Dear colleague,

How does the lateral growth length of your 100 nm silicon film on fused silica respond if you change the film thickness, the starting temperature of the glass, the nucleation threshold or the conductivity of the glass, one at a time? I answer for a model film and glass of this kind, so the lengths below are the model's.

## The model and its length

At time $t=0$ the film is molten, at its melting temperature $T_m$, beside a solid edge. It touches a semi-infinite substrate at $T_0=$ 300 K. The premises are:

- The film has one temperature $T(t)$, and its top loses no heat.
- The contact has no thermal resistance, and latent heat is neglected.
- The solid edge advances at speed $k\,\Delta T$, where $\Delta T=T_m-T$.
- Nucleation ahead of the front stops it when $\Delta T$ reaches $\Delta T_n$.

Let $C=\rho c$ be the heat capacity of the film per volume, $d$ its thickness, and $K_s$ and $C_s$ the conductivity and heat capacity per volume of the substrate. Write $\Delta T_0=T_m-T_0$ and $\vartheta=(T-T_0)/\Delta T_0$. In the Laplace variable $s$, the decaying solution in the substrate carries away the flux $e\sqrt{s}\,\Delta T_0\hat\vartheta$, with effusivity $e=\sqrt{K_sC_s}$. The heat balance of the film is then

$$Cd\,(s\hat\vartheta-1)=-e\sqrt{s}\,\hat\vartheta ,\qquad \hat\vartheta=\frac{1}{s+\sqrt{s/\tau}},\qquad \tau=\left(\frac{Cd}{e}\right)^2 .$$

Its inverse is $\vartheta=e^{t/\tau}\,\mathrm{erfc}\sqrt{t/\tau}$, where the $e$ with an exponent is the base of natural logarithms. For $t\ll\tau$ this gives

$$\Delta T\simeq 2\,\Delta T_0\sqrt{\frac{t}{\pi\tau}},\qquad t_n\simeq\frac{\pi\tau}{4}\left(\frac{\Delta T_n}{\Delta T_0}\right)^2 ,$$

where $t_n$ is the nucleation time. Integrating the front speed up to $t_n$ gives

$$\boxed{L\simeq\frac{\pi k\tau\,\Delta T_n^3}{6\,(T_m-T_0)^2}}\qquad(\Delta T_n\ll\Delta T_0).$$

For a finite ratio $u=\Delta T_n/\Delta T_0$, let $z_n=\sqrt{t_n/\tau}$ solve $e^{z_n^2}\mathrm{erfc}\,z_n=1-u$. The same integral, without the short-time expansion, is

$$L=k\tau\,\Delta T_0\left(z_n^2+u-\frac{2z_n}{\sqrt\pi}\right)=\frac{\pi k\tau\,\Delta T_n^3}{6\,\Delta T_0^2}\left(1+\frac{9\pi}{16}u+\dots\right).$$

I call the boxed expression the short law and the closed form in $z_n$ the full law. The correction is positive because the short law drains heat as if the film surface stayed at $T_m$. The cooling film drives less heat into the glass, so the front has more time.

## The starting point

I assume $T_m=$ 1700 K, $C=$ 2.5 J cm⁻³ K⁻¹, $K_s=$ 1.5 W m⁻¹ K⁻¹, $C_s=$ 2 J cm⁻³ K⁻¹, $k=$ 0.05 m s⁻¹ K⁻¹ and $\Delta T_n=$ 300 K. Then $\tau=$ 20.8 ns and $u=$ 0.214. The short law gives 7.51 nm and the full law 11.5 nm. I therefore use the short law for reasoning and the full law for the final sizes.

The premise of one film temperature can be checked at $t_n$. The film then cools at the rate

$$r=\frac{\Delta T_0}{\tau}\left(\frac{1}{\sqrt\pi\,z_n}-1+u\right).$$

If every depth cools at this rate, the heat equation gives a parabolic profile with a drop $Crd^2/(2K_f)$ from top to bottom. For an assumed film conductivity $K_f=$ 50 W m⁻¹ K⁻¹ the drop is 28.1 K, a fraction 0.094 of $\Delta T_n$. Since $r\propto1/d^2$, this drop does not depend on thickness.

## Predictions by reasoning

It helps to order the growth by undercooling instead of time. In the short law the film spends

$$dt=\frac{\pi\tau\,\Delta T}{2\,\Delta T_0^2}\,d(\Delta T)$$

in each interval of undercooling, while the front moves at $k\,\Delta T$. A change can act on the dwell time, on the speed or on the end of the path.

**Thinner film, 50 nm.** The length falls. Half the thickness stores half the heat per area, and $\tau$ contains the square of that heat. Every dwell time shrinks to a quarter, and so does $L$. The full law agrees, because $u$ and $z_n$ stay fixed while $L\propto\tau\propto d^2$.

**Warmer glass, 700 K at the start.** The length rises. The front is no faster at a given undercooling, and it still stops at the same $\Delta T_n$. It gains time, because the glass draws heat more slowly. The short law gives the factor $(\Delta T_0/\Delta T_0')^2$, where the prime marks the changed value. Since $u$ also rises, the positive correction grows and the full factor should be larger.

**Earlier nucleation, $\Delta T_n=$ 270 K.** The length falls. The lost part is the end of the path, where the front is fastest and the dwell per kelvin is longest. The short law gives the cube of the threshold ratio. Here $u$ falls, so the full factor should be somewhat smaller still.

**Better conducting glass, $K_s=$ 2 W m⁻¹ K⁻¹.** The length falls. At fixed $C_s$, $\tau\propto1/K_s$ and $u$ is unchanged, so both laws give the inverse ratio of the conductivities.

## Predictions by calculation

Each row changes one quantity from the starting point. The factors are new length over old length.

| Change | Short-law factor | Full-law factor | Full-law length (nm) |
|---|---:|---:|---:|
| $d$ to 50 nm | 0.250 | 0.250 | 2.88 |
| $T_0$ to 700 K | 1.96 | 2.40 | 27.7 |
| $\Delta T_n$ to 270 K | 0.729 | 0.695 | 8.00 |
| $K_s$ to 2 W m⁻¹ K⁻¹ | 0.750 | 0.750 | 8.63 |

All four signs agree with the reasoning. The two laws differ in the second and third rows, where $u$ changes, and in the directions predicted.

## Can warm glass repay a thinner film?

Suppose you need the 50 nm film to recover the original length. The short law asks for $\Delta T_0'/\Delta T_0=d'/d$, which means glass at 1000 K. The full law should ask for less heating, because warming also raises $u$ and with it the correction. Solving

$$\frac{z_n'^2+u'-2z_n'/\sqrt\pi}{u'}=\left(\frac{d}{d'}\right)^2\frac{z_n^2+u-2z_n/\sqrt\pi}{u}$$

together with $e^{z_n'^2}\mathrm{erfc}\,z_n'=1-u'$ gives $u'=$ 0.358. The required glass temperature is $T_0'=T_m-\Delta T_n/u'=$ 863 K. In this model, that starting temperature offsets the fourfold loss of length caused by halving the film thickness.

The full-law curve recovers the original length at 863 K, before the short-law curve does so at 1000 K. Both curves are for the 50 nm film, with $\Delta T_n=$ 300 K and the other material values held at the starting point. Each length is divided by the one that the same law gives for the 100 nm film on glass at 300 K.

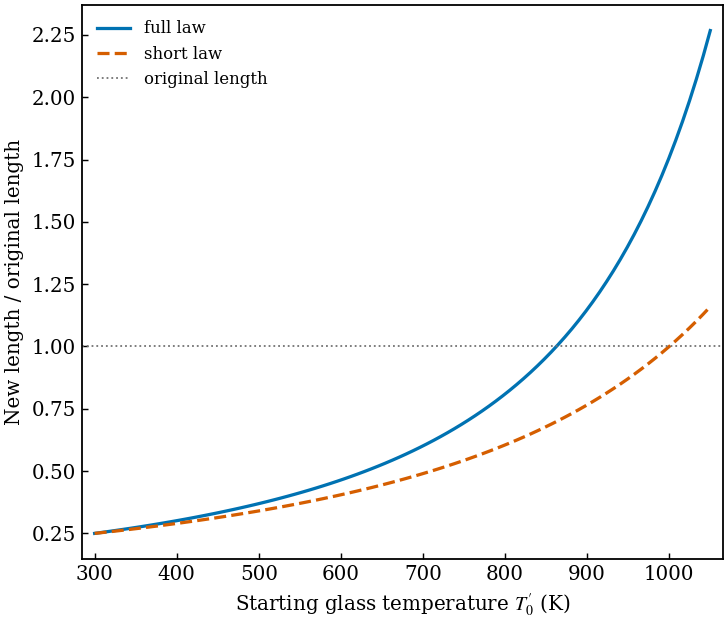

